Axial decay of a planar coil field in a low-density chlorine discharge

I want the electron density n of an E-mode chlorine discharge from the axial decay of the coil field. My first attempt below is wrong.

Premises

My model is a perfectly conducting cylinder of radius R = 0.2 m, running from the coil window at z = 0 to z → ∞ and filled with uniform, cold, collisionless, unmagnetised plasma. Positive and negative ions are held fixed. The electrons, of charge −e and mass m, respond linearly, and ω_p² = ne²/(ε₀m) in SI units. Fields are axisymmetric and vary as exp(−iωt), with ω/2π = 13.56 MHz.

The symmetry splits Maxwell's equations into the sets (E_θ, B_r, B_z) and (E_r, E_z, B_θ). The capacitive field belongs to the second, so B_z probes the first alone. I work with a made-up reading: on the axis the amplitude of B_z falls as exp(−z/δ), with δ = 50.0 mm.

The electron equation of motion gives the current density J = iε₀ω_p²E/ω. An axisymmetric azimuthal field has no divergence, so Faraday's and Ampère's laws combine, for E = E_θ(r, z), into

∂²E/∂r² + (1/r)∂E/∂r − E/r² + ∂²E/∂z² = (ω_p² − ω²)E/c².   (1)

The attempt (wrong)

I attribute all the decay to plasma screening and keep just the z derivative in (1):

∂²E/∂z² = (ω_p² − ω²)E/c².   (W1)

For ω_p ≫ ω the decaying solution has δ = c/ω_p, which gives the apparent density

n_app = ε₀mc²/(e²δ²) = 1.13 × 10¹⁶ m⁻³.   (W2)

This wrong answer implies ω_p/ω = 70, so checking the premise ω_p ≫ ω does not expose it.

The symptom

I take a second made-up reading, with the coil driven and no plasma: a decay length of 52.2 mm. At n = 0, (W1) has the undamped solutions exp(±iωz/c) and allows no decay. Fed with this reading, (W2) assigns 1.04 × 10¹⁶ m⁻³ to an empty chamber, 92% of the density I claimed for the discharge.

The faulty line

The fault is (W1). The three radial terms I dropped sum to zero just when E = a(z)r + b(z)/r. Regularity on the axis requires b = 0, and E = 0 at the conducting wall then requires a = 0. No nonzero field in this chamber makes those terms vanish, so I have to compare them with ω_p²/c² before dropping them.

The mended derivation

I separate variables in (1) and keep the solution that is regular on the axis and decays at large z:

E = A J₁(kr) exp(−κz).

By Bessel's equation the radial terms equal −k²E. The wall requires J₁(kR) = 0, and the lowest positive zero, x₁ = 3.832, gives k = x₁/R. I take the coil to excite this mode alone. Faraday's law gives

B_z = (1/(iωr)) ∂(rE)/∂r = (kA/(iω)) J₀(kr) exp(−κz),

so the length read on the axis is δ = 1/κ. Substitution in (1) yields

1/δ² = κ² = (x₁/R)² + (ω_p² − ω²)/c².   (2)

For ω_p ≫ ω this becomes κ = √[(ω_p/c)² + (x₁/R)²].

By (2), δ ≤ R/x₁ whenever ω_p ≥ ω. Provided ωR/c < x₁, the mode is evanescent at every density, and as n → 0 the depth rises to its largest value,

δ₀ = (R/x₁)/√[1 − (ωR/(x₁c))²].   (3)

Higher zeros of J₁ give larger κ, so δ₀ bounds the depths of the higher modes too. Here ωR/c = 0.0568, and δ₀ exceeds R/x₁ by 0.011%. Its value, 52.2 mm, matches the empty-chamber reading.

Solving (2) for the density gives

n = n_app − n₀,   n₀ = ε₀mc²/(e²δ₀²).   (4)

The slip therefore adds a fixed offset, n₀ = 1.04 × 10¹⁶ m⁻³, set by the radius and the frequency.

The size of the error

For the discharge reading, (4) gives n = 9.33 × 10¹⁴ m⁻³, with ω_p/ω = 20. The attempt overestimates the density by the factor

n_app/n = 1 + n₀/n = 1/(1 − δ²/δ₀²) = 12.1.

The screening length c/ω_p is really 174 mm. The term I dropped, k² = 367 m⁻², is larger than the one I kept, ω_p²/c² = 33.0 m⁻².

At other densities in the same chamber, (2) and (4) give:

n (m⁻³) | c/ω_p (mm) | δ (mm) | n_app/n
1.0 × 10¹⁴ | 531 | 52.0 | 105
1.0 × 10¹⁶ | 53.1 | 37.2 | 2.04
1.0 × 10¹⁸ | 5.31 | 5.29 | 1.01

The relative error of (W2) is n₀/n, so keeping it below one tenth requires n > 10n₀ = 1.04 × 10¹⁷ m⁻³.

The subtraction in (4) also amplifies reading errors: d(ln n)/d(ln δ) = −2n_app/n = −24.2. An assumed uncertainty of ±0.5 mm in δ, with R and ω known, puts the model's density between 7.1 × 10¹⁴ and 1.2 × 10¹⁵ m⁻³. The wrong answer is 9.7 times the upper end of that interval.

Solving (2) for the density means finding where the curve δ(n), plotted for R = 0.2 m and ω/2π = 13.56 MHz, crosses the reading of 50.0 mm. The screening length c/ω_p of my attempt follows this curve for n ≫ n₀ but keeps growing at low density, where the true depth levels off at δ₀. The reading lies on this nearly flat part, so the two crossings, n and n_app, are a factor of 12.1 apart, and a small error in δ moves n a long way.

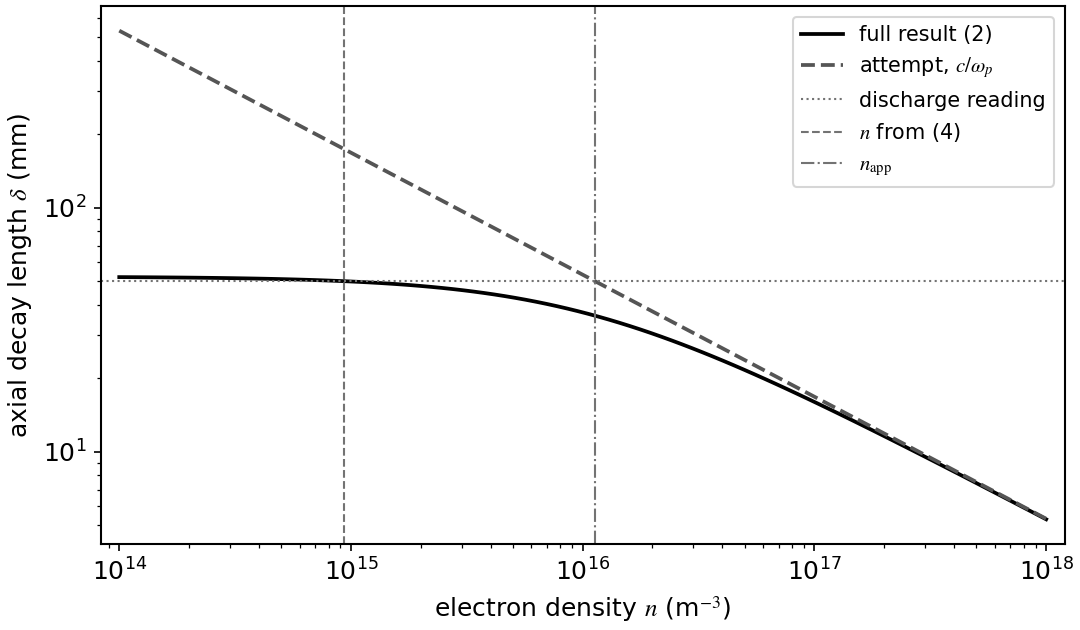

